\section*{Limits and scaling of the broken-bond surface energy}

\textbf{Student.} Diamond-structure germanium has several possible (111) cuts. Which one sets $\gamma$?

\textbf{Lecturer.} The cheapest. Let $E_b>0$ be the energy to break one nearest-neighbour bond, shared equally by two new surfaces, and $a$ the cubic lattice constant. Exclude reconstruction, relaxation and entropy. Dimensions give $\gamma=(E_b/a^2)f(\mathbf n)$ for unit mean normal $\mathbf n$, and counting gives
\begin{equation}
\gamma(\mathbf n)=\frac{2E_b}{a^2}\max(|n_1|,|n_2|,|n_3|).
\end{equation}

\textbf{Student.} A cleverer cut could break fewer bonds.

\textbf{Lecturer.} Send currents $f_i$, with $|f_i|\le1$ and $\sum_i f_i=0$, along the four bonds $a\mathbf s_i/4$ from one sublattice to the other, where $\mathbf s_i=(1,1,1),(1,-1,-1),(-1,1,-1),(-1,-1,1)$. Current is conserved at every atom, and its density is
\begin{equation}
\mathbf J=\frac{1}{a^2}\sum_i f_i\mathbf s_i .
\end{equation}
For $f=(1,1,-1,-1)$, $\mathbf J=(4,0,0)/a^2$. Each broken bond carries at most one unit, so at least $4|n_1|/a^2$ bonds break per area. Permuting the signs gives the same bound for $n_2$ and $n_3$.

\textbf{Student.} That is a bound, not a surface.

\textbf{Lecturer.} Let $n_1\ge|n_2|,|n_3|$. Take $x_1=u(x_2)+v(x_3)$, with slopes $\pm1$ averaging to $-n_2/n_1$ and $-n_3/n_1$. Its facets are \{111\}. Cut between bilayers, each breaks one bond per area $\sqrt3a^2/4$, hence $4/a^2$ per area projected on (100). The total is $4n_1/a^2$ per mean area; edge terms vanish for facets much wider than $a$. Symmetry covers the other normals.

\textbf{Student.} Why no (100) facet?

\textbf{Lecturer.} The Wulff shape is the set with $\mathbf x\cdot\mathbf n\le\gamma(\mathbf n)$ for all $\mathbf n$. Our $\gamma$ is the support function of
\begin{equation}
|x_1|+|x_2|+|x_3|\le 2E_b/a^2,
\end{equation}
an octahedron bounded by \{111\}. The (100) plane touches just a vertex.

\textbf{Student.} Surely a large $E_b$ changes the shape.

\textbf{Lecturer.} It changes the scale: $\gamma\propto E_b$ at any $E_b$, and $\gamma\propto a^{-2}$ at fixed $E_b$. Neither power law has a crossover. A small strain $\epsilon$ of $a$ gives $\delta\gamma/\gamma=-2\epsilon$. Tilt does have regimes. From (111) towards (100) by $\theta$,
\begin{equation}
\frac{\gamma}{\gamma_{111}}=\cos\theta+\sqrt2\sin\theta
\simeq
\begin{cases}
1+\sqrt2\,\theta, & \theta\to0,\\
\sqrt3\,(1-\delta^2/2), & \delta=\arctan\sqrt2-\theta\to0.
\end{cases}
\end{equation}
The leading forms $1+\sqrt2\,\theta$ and $\sqrt3$ meet at $\theta=(\sqrt3-1)/\sqrt2=$ 0.518 rad. Tilting the other way gives $1+|\theta|/\sqrt2$, so (111) is a cusp.

$\gamma/\gamma_{111}$ is plotted against the tilt $\theta$, positive towards (100), with the linear forms on both sides of (111); $E_b$ and $a$ cancel in this ratio. The full curve has its kink at (111), steeper on the (100) side, then bends below the straight line and levels off at $\sqrt3$. At the marked tilt of 0.518 rad, where the two leading forms meet, it lies below both.

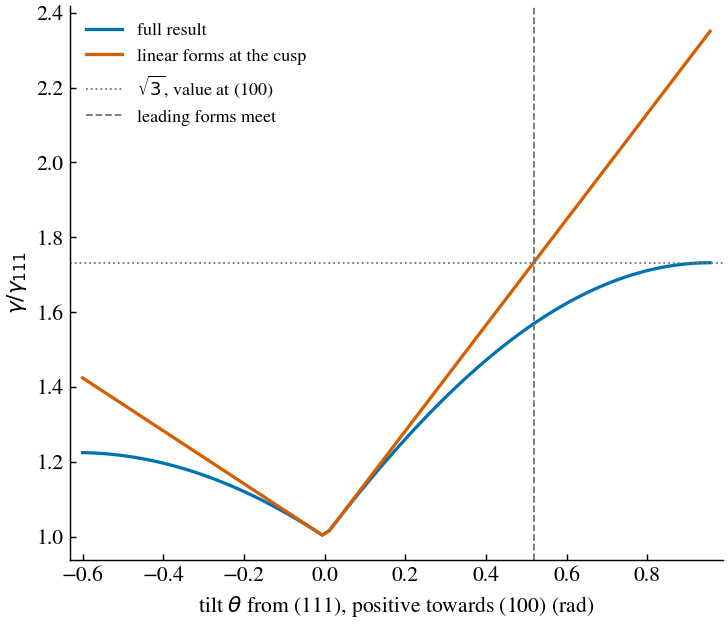

\textbf{Student.} And crystal size?

\textbf{Lecturer.} Define the octahedron's centre-to-vertex distance $R$ by the atom number $N=32R^3/(3a^3)$. Its area is $4\sqrt3R^2$, so for $R\gg a$
\begin{equation}
U=-2NE_b\left[1-\frac{3a}{8R}+O\!\left(\frac{a^2}{R^2}\right)\right].
\end{equation}
The last term comes from edges. Extrapolated, surface and bond terms meet at $R=3a/8$. This lies below $a$, so the small-$R$ regime is outside the continuum premise.

\textbf{Student.} Numbers, then.

\textbf{Lecturer.} For a model of the unreconstructed (111) surface, assume $E_b=$ 2 eV and $a=$ 0.6 nm. Then:
\begin{itemize}
\item $\gamma_{111}=2E_b/(\sqrt3a^2)=$ 1.03 J/m$^2$.
\item A tilt of 0.05 rad towards (100) raises $\gamma$ by 6.94\%.
\item At $R=$ 20 nm the size correction is 1.12\%; the extrapolated crossover is at 0.225 nm.
\end{itemize}
For germanium, the compiled linear expansion is 5.7 ppm/K (293 K, Kaye and Laby Online). With this coefficient and $E_b$ held constant, warming by 10 K lowers the model's $\gamma$ by 114 ppm.